TWO GRAIN ORIENTATIONS, ONE THRESHOLD: A STUDY OF LIMITS AND SCALING

1. The model

A metal gate covers a channel with patches of two grain orientations. Their work functions Φ₁ > Φ₂ give local thresholds V₁ > V₂. Write

Vm = (V₁ + V₂)/2,  Δ = V₁ − V₂,  u = kT/q,  v = n u,

where q is the elementary charge and n is the subthreshold ideality factor, equal in both patches. In weak inversion a patch of type i has the sheet conductance

G_i = Gc exp[(V_G − V_i)/v].

Gc is a chosen criterion, and V_i is the gate voltage at which a uniform channel of type i reaches it. The threshold Vt of the mixed gate is defined in the same way: at V_G = Vt the effective sheet conductance Ge equals Gc. The exponential law is taken to hold up to a ceiling r Gc, and section 8 finds what this demands.

Further premises: the patches are wide compared with the gate-to-channel distance d (lifted in section 7), the channel is large compared with the patches (lifted in section 4), and the drain bias is small compared with u (lifted in section 8).

2. Dimensional analysis

The steady sheet current j and the field E obey

∇·j = 0,  ∇×E = 0,  j = G E.

Predict: does doubling every patch width and the channel size change Ge?

It does not. The equations contain no length of their own, so patch width enters through its ratio to the channel size, and that ratio tends to zero here. Two more symmetries cut the list of variables. Adding a constant to V₁ and V₂ adds the same constant to Vt. Multiplying all conductances by a factor multiplies Ge by it. What remains is

(Vt − Vm)/v = F(s, f₁, pattern),  s = Δ/(2v),

with f₁ the area fraction of type 1. Temperature and ideality factor enter F through the product nT.

3. Duality fixes F for interchangeable patches

Let the pattern be statistically isotropic and unchanged in its statistics when the two types are swapped. The area fractions are then both 1/2. Let R rotate a vector in the plane by a quarter turn, and set g = √(G₁G₂). Define new fields

E′ = R j/g,  j′ = g R E.

Predict: which equations do the new fields obey?

In two dimensions a quarter turn changes a divergence-free field into a curl-free one, and the reverse. So ∇×E′ = 0 and ∇·j′ = 0. Inserting E = j/G gives

j′ = (g²/G) E′.

Where G was G₁ it is now G₂, and where it was G₂ it is now G₁. The new fields solve the swapped pattern. Averaging, with ⟨j⟩ = Ge⟨E⟩, gives ⟨j′⟩ = (g²/Ge)⟨E′⟩, so the swapped pattern has effective conductance g²/Ge. By premise it also has Ge. Hence

Ge = √(G₁G₂),  Vt = Vm,  F = 0.

This is Dykhne's result written as a threshold.

A small-contrast calculation checks it by another route. Put G = Ḡ(1 + xχ), with χ = +1 on one type and −1 on the other. To first order in x, the Fourier component of the field correction at wave vector k is −xχ_k k̂(k̂·E₀), with E₀ the mean field. The mean current becomes Ḡ E₀(1 − x²⟨cos²θ⟩), θ being the angle between k and E₀. Isotropy in the plane gives ⟨cos²θ⟩ = 1/2, so Ge = Ḡ(1 − x²/2). The expansion of √(G₁G₂) = Ḡ√(1 − x²) has the same second-order term.

4. Channel size: from many patches to five bonds

Replace the large channel by a bridge of five conductors. Bonds c₁ and c₂ run from the source to nodes A and B, c₃ and c₄ run from A and B to the drain, and c₅ joins A to B. Kirchhoff's laws give

Y = [c₁c₃(c₂+c₄) + c₂c₄(c₁+c₃) + c₅(c₁+c₂)(c₃+c₄)] / [(c₁+c₃)(c₂+c₄) + c₅(c₁+c₂+c₃+c₄)].

Let each bond be G₁ or G₂, independently and with equal probability.

Predict: does so small a sample still remember the duality?

It does, in its average. With H = G₁G₂, direct substitution gives

Y(c₁,c₂,c₃,c₄,c₅) · Y(H/c₁,H/c₃,H/c₂,H/c₄,H/c₅) = H.

The second set of arguments is again an assignment of G₁ and G₂, and the map between assignments is one-to-one. Averaging the logarithm over all assignments gives ⟨ln Y⟩ = ½ ln H. A uniform bridge of bonds c has Y = c, so the same criterion Gc applies, and the mean threshold of the bridges is Vm. Single bridges scatter: all bonds of type 1 give V₁, all of type 2 give V₂, and the rest lie in this interval because Y does not fall when a bond conductance rises.

5. Contrast, temperature and ideality factor

Now drop isotropy and keep equal areas. Strips along the current conduct in parallel, and strips across it conduct in series:

G∥ = (G₁ + G₂)/2,  1/G⊥ = (1/G₁ + 1/G₂)/2.

Predict: which arrangement has the lower threshold?

Setting each conductance equal to Gc gives

V∥ = Vm − w,  V⊥ = Vm + w,  w = v ln cosh s.

Parallel strips turn on first. These values bound every equal-area pattern for either direction of current. For a given mean field, the true field minimises the dissipated power, and a uniform trial field gives Ge ≤ ⟨G⟩. For a given mean current, a uniform trial current gives 1/Ge ≤ ⟨1/G⟩. A larger conductance means a lower threshold, so V∥ ≤ Vt ≤ V⊥.

Small contrast or high temperature, s → 0:

w = v(s²/2 − s⁴/12 + …), with leading term Δ²/(8v).

Large contrast or low temperature, s → ∞:

w = Δ/2 − v ln 2 + v e^(−2s) + ….

In the second regime V∥ tends to V₂ + v ln 2. The term v ln 2 states that half the width carries the current.

Predict: where do the regimes meet?

The leading forms v s²/2 and v s are equal at s = 2, that is at Δ = 4v. At fixed Δ this gives the crossover temperature

T× = qΔ/(4nk).

Including ln 2 would remove the crossing, since s²/2 − s + ln 2 = [(s − 1)² + 2 ln 2 − 1]/2 is positive. The crossover is therefore defined by the leading terms.

With V₁, V₂ and n independent of temperature, Vm does not move with T, while

dw/dT = (v/T)(ln cosh s − s tanh s).

For large s this tends to −(v/T) ln 2, so heating narrows the interval between the strip thresholds.

6. Area balance

Let f₁ = 1/2 + δ. Swapping the types now changes the pattern's statistics, so duality alone no longer fixes Vt. A closure is needed, and the model adopts the symmetric effective-medium condition. A disc of conductance G_i in a sheet of conductance Ge sees the inner field 2Ge/(Ge + G_i) times the applied field. This follows from continuity of the potential and of the normal current at its rim. Demanding that the average excess current of the discs vanish gives

f₁(G₁ − Ge)/(G₁ + Ge) + f₂(G₂ − Ge)/(G₂ + Ge) = 0.

Clearing fractions leaves Ge² − 2δ(G₁ − G₂)Ge − G₁G₂ = 0. Since G₁ − G₂ = −2g sinh s, the positive root is Ge = g exp[−asinh(2δ sinh s)], and

Vt = Vm + v asinh(2δ sinh s).

Predict: is the shift simply the change δΔ of the area-averaged threshold?

That holds for small s. In general, with z = 2δ sinh s, the limits are

|z| ≪ 1: Vt − Vm = v(z − z³/6 + …),
z ≫ 1: Vt − Vm = v[ln(2z) + 1/(4z²) + …].

For fixed δ > 0 and s → ∞ the second line becomes Vt → V₁ + v ln(2δ): the majority type controls the threshold. The leading scale of the crossover is |z| = 1, or

δ× = 1/(2 sinh s).

For large s this shrinks as e^(−s), so a strong contrast demands a close area balance.

7. Patch width

Lift the premise of wide patches. For the electrostatics, treat the space below the gate plane as a uniform, charge-free dielectric half-space. A harmonic of wave number k in the gate's work-function pattern then reaches the channel, at distance d, reduced by e^(−kd). The threshold pattern in the channel is the gate pattern smoothed by a linear filter of unit area, and the sheet equations of section 2 are kept.

Predict: does smoothing move the isotropic, interchangeable gate away from Vm?

Swapping the types reverses the sign of V − Vm at the gate, and a linear filter carries this reversal to the channel. Reversing V − Vm changes G into g²/G, so the argument of section 3 applies to the smooth profile as well. Within this model Vt = Vm for every patch width.

The strips do change. Take strips of period Λ, each Λ/2 wide, and let ε = 2πd/Λ. The square wave has odd harmonics, and their damped sum is

V − Vm = (Δ/π) arctan(cos θ/sinh ε),  θ = 2πx/Λ.

The strip thresholds are Vm ∓ W, with

W = v ln⟨exp[(2s/π) arctan(cos θ/sinh ε)]⟩,

averaged over one period. A shift of θ by π reverses the exponent, so the same W serves parallel and series strips.

Wide strips, ε → 0: away from the edges the arctangent falls short of π/2 by ε/|cos θ|. Averaged over a strip and cut off at an angle of order ε from each edge, this shortfall is (2ε/π) ln(1/ε) plus terms of order ε. Therefore

W = w − v(4 s tanh s/π²) ε ln(1/ε) + O(ε).

Narrow strips, ε → ∞: the first harmonic remains, with amplitude A = (2Δ/π)e^(−ε). Since ⟨exp(a cos θ)⟩ = 1 + a²/4 + …,

W = A²/(4v) + ….

The narrow-strip regime is bounded by A = v. For 2Δ > πv this gives

Λ× = 2πd/ln[2Δ/(πv)].

8. Drain bias and the criterion

Let φ be the electron quasi-Fermi potential, zero at the source and V_D at the drain. Assume that the surface potential depends on V_G and V_i but not on φ. The local conductance is then G e^(−φ/u), and

j = −G e^(−φ/u) ∇φ = G ∇(u e^(−φ/u)).

Predict: does a large drain bias spoil the duality?

The vector multiplying G is a gradient, so it is curl-free, and the linear problem of section 2 returns with a new driving potential. For channel width B and length L the current is

I = Ge (B/L) u[1 − e^(−V_D/u)].

The bias factor is V_D − V_D²/(2u) + … for small bias and u(1 − e^(−V_D/u)) for large bias. The leading forms V_D and u meet at V_D = u. The factor is common to all patterns. A fixed-current criterion therefore shifts V₁, V₂ and Vt by one amount, and Vt = Vm survives.

The ceiling r Gc sets the remaining limit. At V_G = Vm the low-threshold patches have conductance Gc e^s, so the isotropic result needs e^s ≤ r, or Δ ≤ 2v ln r. Series strips reach the criterion at the higher gate voltage Vm + w, where these patches have Gc e^s cosh s. They need Δ ≤ v ln(2r − 1). At fixed Δ and r both conditions set a lowest temperature, so the limit T → 0 requires r to grow without bound.

9. Numbers for a mixed molybdenum gate at 400 K

The compiled work function of polycrystalline Mo is 4.39 eV (Tran 2019, temperature not stated). The model assigns it to the midpoint of the two orientations, which is an assumption. Further assumed parameters are:

Φ₁ − Φ₂ = 0.30 eV
V_i = Φ_i/q − b, with b = 4.00 V
n = 1.2
r = 10⁴
d = 3 nm

The results below belong to this model.

Thermal scale: u = 34.5 mV and v = 41.4 mV.

Local thresholds: V₁ = 0.540 V and V₂ = 0.240 V.

Predict: on which side of the contrast crossover does the gate lie?

The contrast parameter is s = 3.63, above 2. Equivalently, T× = 725 K lies above the working temperature. The thresholds are:

parallel strips: 0.269 V
isotropic, interchangeable patches: 0.390 V
series strips: 0.511 V

The half-width of the interval is w = 121 mV. Its small-contrast form Δ²/(8v) would give 272 mV, and its large-contrast form Δ/2 − v ln 2 gives 121 mV. The half-width changes by −0.0711 mV per kelvin.

Area balance: the crossover is at δ× = 0.0266. For an assumed excess δ = 0.05 the closure shifts the threshold by 57.4 mV, while the area average would shift it by 15 mV.

Patch width: the narrow-strip boundary is Λ× = 12.3 nm. There the half-width is W = 9.75 mV, against v/4 = 10.3 mV from the leading term. At an assumed period of 200 nm it is 103 mV.

Drain bias: at V_D = 50 mV the factor u[1 − e^(−V_D/u)] equals 26.4 mV.

Criterion: the low-threshold patches reach 37.6 Gc in the isotropic gate and 707 Gc in the series strips. Both lie below the ceiling. With Δ, n and r held fixed, the lowest temperatures are 157 K for the isotropic gate and 293 K for the series strips.

Predict: which change moves the isotropic threshold, a new temperature at fixed V₁ and V₂, or a small surplus of one orientation?

The temperature leaves it at Vm, because s drops out when the pattern is isotropic and the two types are interchangeable. The surplus brings s back through v asinh(2δ sinh s), and the threshold moves toward that of the more abundant orientation.

The threshold from the effective-medium closure, at 400 K and 800 K, is compared with the area average Vm + δΔ as the area excess δ varies, with V₁, V₂ and n held fixed. All three curves meet at Vm for equal areas and at V₁ and V₂ for uniform gates. Between these points the closure departs from the straight line, and its rise through Vm is steeper at the lower temperature.

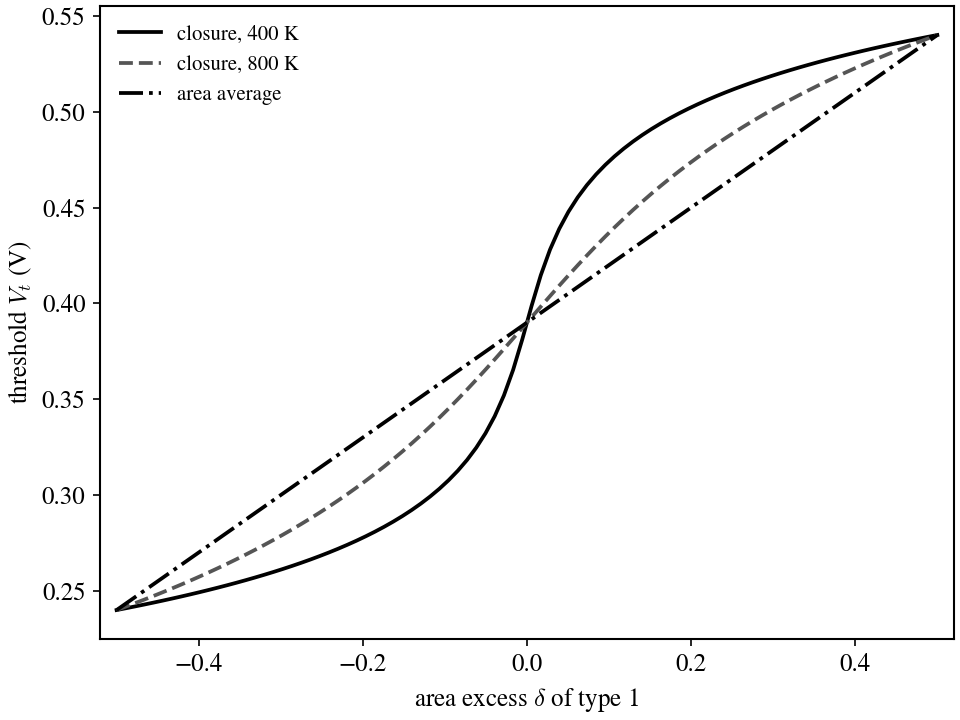

